\section*{Question}

An uncapped InGaN well stands in a hydrogen-containing carrier gas while the reactor is heated from the well temperature $T_0$ to the barrier temperature $T_b$. The ramp is linear,
\begin{equation}
T(t)=T_0+bt,\qquad 0\le t\le t_r,\qquad t_r=\frac{T_b-T_0}{b},\qquad b>0 .
\label{ramp}
\end{equation}
Temperatures are absolute. Let $n(t)$ be the areal density of indium in the exposed surface layer, with $n(0)=n_0$. No indium is supplied during the ramp, and none moves between this layer and the crystal beneath it. Gas composition, pressure and flow are held fixed. The loss is first order with an Arrhenius rate constant,
\begin{equation}
\frac{dn}{dt}=-k(T)\,n,\qquad k(T)=\nu\,e^{-E/k_BT},
\label{rate}
\end{equation}
where $\nu$ and the activation energy per atom $E>0$ are constants for the given gas mixture.

The equivalent hold time $H_b$ is the time at constant $T_b$ that would remove the same fraction $f$ of the exposed indium as the ramp does:
\begin{equation}
f=1-\frac{n(t_r)}{n_0}=1-e^{-k_bH_b},\qquad k_b=k(T_b).
\label{def}
\end{equation}
Two dimensionless numbers describe the ramp:
\begin{equation}
X=\frac{E}{k_BT_b},\qquad
Z=\ln\frac{k(T_b)}{k(T_0)}=X\left(\frac{T_b}{T_0}-1\right).
\label{XZ}
\end{equation}

Show that, when $X$ and $Z$ are both large, the lost fraction is
\begin{equation}
f_{eq}=1-e^{-k_bt_{eq}},\qquad t_{eq}=\frac{k_BT_b^2}{E\,b}.
\label{result}
\end{equation}

(a) Derive the result by integrating the rate equation. (b) Derive it again from a differential equation for the equivalent hold time, without evaluating the integral of part (a). (c) Evaluate it for a model well. (d) State what each route assumes.

\section*{Preliminary step: from hold time to lost fraction (2 marks)}

Both routes show that the ratio $\lambda=H_b/t_{eq}$ tends to 1 from below. This carries over to the lost fraction as follows. For fixed $k_bt_{eq}$ the function $g(\lambda)=1-e^{-\lambda k_bt_{eq}}$ is concave, with $g(0)=0$ and $g(1)=f_{eq}$. A concave function lies on or above its chord, so for $0\le\lambda\le1$
\begin{equation}
\lambda f_{eq}\le f\le f_{eq}.
\label{chord}
\end{equation}
The relative error of the lost fraction is therefore no larger than the relative error $1-\lambda$ of the hold time, whatever the value of $k_bt_{eq}$. It remains to find $\lambda$.

\section*{(a) First route: integration over the logarithm of the rate (8 marks)}

\textbf{Exposure integral.} Separating the variables in (\ref{rate}) and integrating over the ramp gives
\begin{equation}
\ln\frac{n(t_r)}{n_0}=-\int_0^{t_r}k(T(t))\,dt .
\end{equation}
Comparison with (\ref{def}) yields
\begin{equation}
k_bH_b=\int_0^{t_r}k(T(t))\,dt .
\label{exposure}
\end{equation}

\textbf{Change of variable.} Measure the position on the ramp by how far the rate constant is below its final value:
\begin{equation}
z=\ln\frac{k_b}{k(T)}=\frac{E}{k_B}\left(\frac1T-\frac1{T_b}\right).
\end{equation}
Then $k=k_be^{-z}$. The ramp starts at $z=Z$ and ends at $z=0$. Solving for the temperature gives
\begin{equation}
\frac1T=\frac1{T_b}\left(1+\frac zX\right),\qquad
T=\frac{T_b}{1+z/X},
\end{equation}
and differentiation gives
\begin{equation}
dt=\frac{dT}{b}=-\frac{T_b}{bX}\,\frac{dz}{(1+z/X)^2}
=-t_{eq}\,\frac{dz}{(1+z/X)^2}.
\end{equation}
The last step uses $T_b/(bX)=k_BT_b^2/(Eb)$. The minus sign is absorbed by exchanging the limits, and (\ref{exposure}) becomes
\begin{equation}
\frac{H_b}{t_{eq}}=\int_0^Z\frac{e^{-z}}{(1+z/X)^2}\,dz .
\label{exactint}
\end{equation}
No approximation has been made up to this point.

\textbf{Upper bound.} The denominator is at least 1, so
\begin{equation}
\frac{H_b}{t_{eq}}\le\int_0^Ze^{-z}\,dz=1-e^{-Z}.
\label{upperA}
\end{equation}

\textbf{Lower bound.} The function $(1+u)^{-2}$ is convex for $u\ge0$ and lies on or above its tangent at $u=0$, which is $1-2u$. With $u=z/X$,
\begin{eqnarray}
\frac{H_b}{t_{eq}}&\ge&\int_0^Ze^{-z}\left(1-\frac{2z}{X}\right)dz\nonumber\\
&=&1-e^{-Z}-\frac2X\left[1-(1+Z)e^{-Z}\right]\nonumber\\
&\ge&1-e^{-Z}-\frac2X .
\label{lowerA}
\end{eqnarray}

\textbf{Limit.} As $X\to\infty$ and $Z\to\infty$, both bounds tend to 1. Hence $H_b/t_{eq}\to1$, and (\ref{chord}) gives $f/f_{eq}\to1$. This is the result (\ref{result}).

\textbf{Where on the ramp the indium is lost.} Let $s=t_r-t$ be the time before the end of the ramp. From $bs=T_b-T$ follows
\begin{equation}
s=t_{eq}\,\frac{z}{1+z/X},
\end{equation}
which tends to $t_{eq}z$ at fixed $z$ as $X\to\infty$. In the limit the rate constant is thus $k_be^{-s/t_{eq}}$, and the last interval of length $t_{eq}$ contributes the share $1-e^{-1}$ of the exponent $k_bt_{eq}$.

\section*{(b) Second route: a balance equation for the hold time (8 marks)}

\textbf{Running hold time.} At each moment of the ramp, let $H(t)$ be the time at the \emph{current} temperature that would produce the loss accumulated so far:
\begin{equation}
n(t)=n_0\,e^{-k(T(t))H(t)},\qquad H(0)=0,\qquad H(t_r)=H_b .
\label{running}
\end{equation}
Take the logarithm and differentiate. A dot denotes the time derivative along the ramp. The rate equation (\ref{rate}) sets $\dot n/n=-k$, so
\begin{equation}
\frac{d(kH)}{dt}=\dot kH+k\dot H=k .
\label{kH}
\end{equation}
Division by $k$ gives the balance equation
\begin{equation}
\dot H=1-\frac{H}{\tau},\qquad \frac1\tau=\frac{\dot k}{k}.
\label{balance}
\end{equation}
The first term adds one second of hold time per second of ramp. The second term shortens the time already collected, because the same loss takes less time at a higher rate constant.

\textbf{The time constant.} For the Arrhenius law and the linear ramp,
\begin{equation}
\frac{\dot k}{k}=b\,\frac{d\ln k}{dT}=\frac{Eb}{k_BT^2},\qquad
\tau(T)=\frac{k_BT^2}{Eb},\qquad \tau(T_b)=t_{eq}.
\label{tau}
\end{equation}
If $\tau$ were constant, (\ref{balance}) would drive $H$ towards $\tau$. Here $\tau$ itself moves, at the rate
\begin{equation}
\dot\tau=\frac{2k_BT}{E}\le\frac2X .
\label{drift}
\end{equation}
The task is to bound how far $H$ trails behind $\tau$.

\textbf{Equation for the lag.} Let $D=\tau-H$. From (\ref{balance}), $\dot H=D/\tau$, so $\dot D=\dot\tau-D/\tau$. Multiplication by $k$ and use of $\dot k=k/\tau$ give
\begin{equation}
\frac{d(kD)}{dt}=\frac{kD}{\tau}+k\dot\tau-\frac{kD}{\tau}=k\dot\tau .
\label{lag}
\end{equation}

\textbf{Upper bound on the hold time.} At the start $H=0$, hence $kD=k(T_0)\tau(T_0)>0$. The right-hand side of (\ref{lag}) is positive, so $kD$ grows and stays positive. Therefore $D>0$ throughout, and at the end of the ramp
\begin{equation}
H_b<t_{eq}.
\label{upperB}
\end{equation}

\textbf{Lower bound on the hold time.} By (\ref{drift}) and (\ref{kH}),
\begin{equation}
\frac{d(kD)}{dt}\le\frac2X\,k=\frac2X\,\frac{d(kH)}{dt}.
\end{equation}
The growth of $kD$ over the ramp is thus at most $2/X$ times the growth of $kH$, which starts from zero:
\begin{equation}
k_bD_b-k(T_0)\tau(T_0)\le\frac2X\,k_bH_b<\frac2X\,k_bt_{eq}.
\end{equation}
Divide by $k_bt_{eq}$ and insert $k(T_0)/k_b=e^{-Z}$ and $\tau(T_0)/t_{eq}=(T_0/T_b)^2$:
\begin{equation}
1-\frac{H_b}{t_{eq}}=\frac{D_b}{t_{eq}}<\delta,\qquad
\delta=\frac2X+\left(\frac{T_0}{T_b}\right)^2e^{-Z}.
\label{lowerB}
\end{equation}

\textbf{Limit.} As $X\to\infty$ and $Z\to\infty$, $\delta\to0$. With (\ref{upperB}) this gives $H_b/t_{eq}\to1$, and (\ref{chord}) again leads to (\ref{result}). The two terms of $\delta$ have separate meanings: $2/X$ bounds the lag caused by the drift of $\tau$, and the exponential term is what remains of the starting condition $H(0)=0$.

\section*{(c) Evaluation for a model well (4 marks)}

The ramp runs from 1000 K to 1150 K at 1 K/s. The model uses an assumed activation energy of 3 eV and an assumed rate constant $k_b=$ 0.005 s$^{-1}$ at the barrier temperature in the given gas mixture. The numbers below belong to this model. The entries for $H_b$ and $f$ come from numerical integration of (\ref{exposure}).

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
$X=E/k_BT_b$ & 30.3\\
$Z=\ln[k(T_b)/k(T_0)]$ & 4.54\\
Ramp duration $t_r$ & 150 s\\
$t_{eq}$ from (\ref{result}) & 38.0 s\\
$H_b$ from (\ref{exposure}) & 35.4 s\\
Bound $\delta$ from (\ref{lowerB}) & 0.0741\\
$f_{eq}$ from (\ref{result}) & 17.3 per cent\\
$f$ from (\ref{exposure}) & 16.2 per cent\\
\hline
\end{tabular}
\end{center}

The integrated values lie below $t_{eq}$ and $f_{eq}$, as (\ref{upperB}) requires, and above $(1-\delta)t_{eq}$ and $(1-\delta)f_{eq}$.

As the ramp is made longer, the equivalent hold time $H_b$ first rises and then levels off just below $t_{eq}$. The figure shows the integrated $H_b$ against the ramp duration $t_r$, with $T_b=$ 1150 K, $b=$ 1 K/s and $E=$ 3 eV held fixed, so that a longer ramp starts from a lower temperature $T_0=T_b-bt_r$.

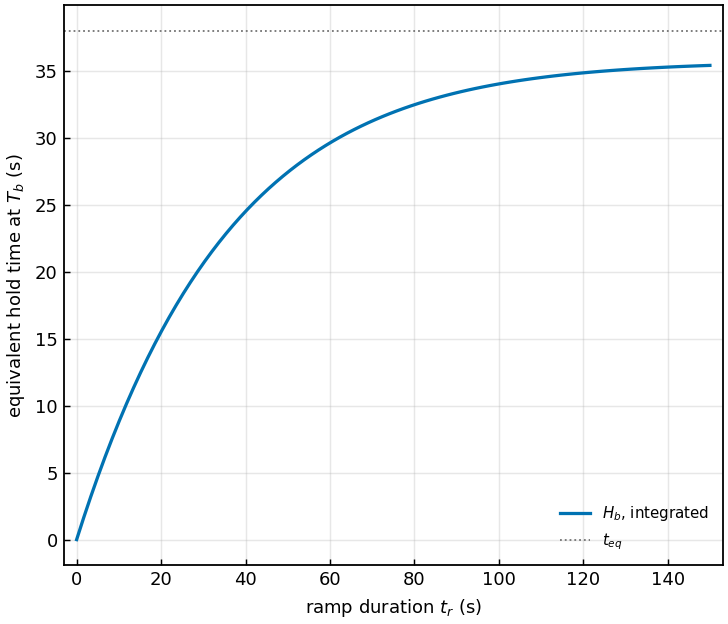

\textbf{Added hold.} If the surface then waits uncapped for 20 s at $T_b$, the remaining density is multiplied by $e^{-k_bt_h}$, where $t_h$ is the waiting time. The hold times add, and the lost fraction becomes
\begin{equation}
1-e^{-k_b(H_b+t_h)}<1-e^{-k_b(t_{eq}+t_h)} .
\end{equation}
The right-hand side is 25.2 per cent.

\textbf{Ramp rate for a loss limit.} To keep the loss during the ramp below a limit $f_m$, set $f_{eq}=f_m$ and solve for the ramp rate:
\begin{equation}
b_m=\frac{k_b\,k_BT_b^2}{E\,\ln[1/(1-f_m)]}.
\end{equation}
For $f_m=$ 10 per cent this is 1.80 K/s. Since $H_b<t_{eq}$, the loss at this rate is below the limit in the model.

\textbf{Answer to be marked wrong.} Taking the full ramp duration as the hold time at $T_b$ replaces $t_{eq}$ by $t_r$. The two differ by the factor $t_r/t_{eq}=X(1-T_0/T_b)$, here 3.95.

\section*{(d) What each route assumes (3 marks)}

\textbf{Both routes.} The shared premises are:
\begin{itemize}
\item The loss is first order in a single exposed reservoir, without resupply from the gas or from below. The fraction $f$ refers to this reservoir and to its content at the start of the ramp.
\item The rate constant depends on time through temperature alone. If the hydrogen partial pressure $p$ also changed, $\dot k/k$ would gain the term $\dot p\,\partial\ln k/\partial p$, and (\ref{tau}) would no longer follow.
\item The ramp is linear and upward, and $E$ and $\nu$ are constant between $T_0$ and $T_b$.
\item Both $X$ and $Z$ are large. A large $X$ alone does not suffice for a short ramp: by (\ref{upperA}), $H_b/t_{eq}$ cannot exceed $1-e^{-Z}$.
\end{itemize}

\textbf{First route.} It uses the explicit solution of the rate equation as an exposure integral. It also uses the Arrhenius law over the whole interval, since $T$ is written as a function of $z$ from $Z$ down to 0. Large $X$ enters when the factor $(1+z/X)^{-2}$ is replaced by 1, and large $Z$ when the upper limit is moved to infinity.

\textbf{Second route.} It uses the rate equation in differential form and needs $k$ to be positive, differentiable and increasing in time. Large $X$ enters as a slow drift, $\dot\tau\ll1$, and large $Z$ as the loss of memory of the start. The Arrhenius law serves to evaluate $\tau$ and $\dot\tau$. For another rate law or ramp shape with $\tau=k/\dot k>0$ and $0\le\dot\tau\le\epsilon$, equation (\ref{lag}) gives in the same way
\begin{equation}
0<\tau_b-H_b\le\epsilon H_b+\tau(0)\,\frac{k(0)}{k_b},
\end{equation}
where $\tau(0)$ and $k(0)$ are the values at the start of the ramp and $\tau_b$ is the value at its end. The equivalent hold time then tends to $\tau_b$ when $\epsilon$ and $\tau(0)k(0)/(\tau_bk_b)$ tend to zero.

\textbf{What the agreement shows.} The routes differ in their mathematics and share the kinetic model (\ref{rate}). Their agreement confirms the factor $k_BT_b^2/(Eb)$ within that model; it does not test the first-order law itself.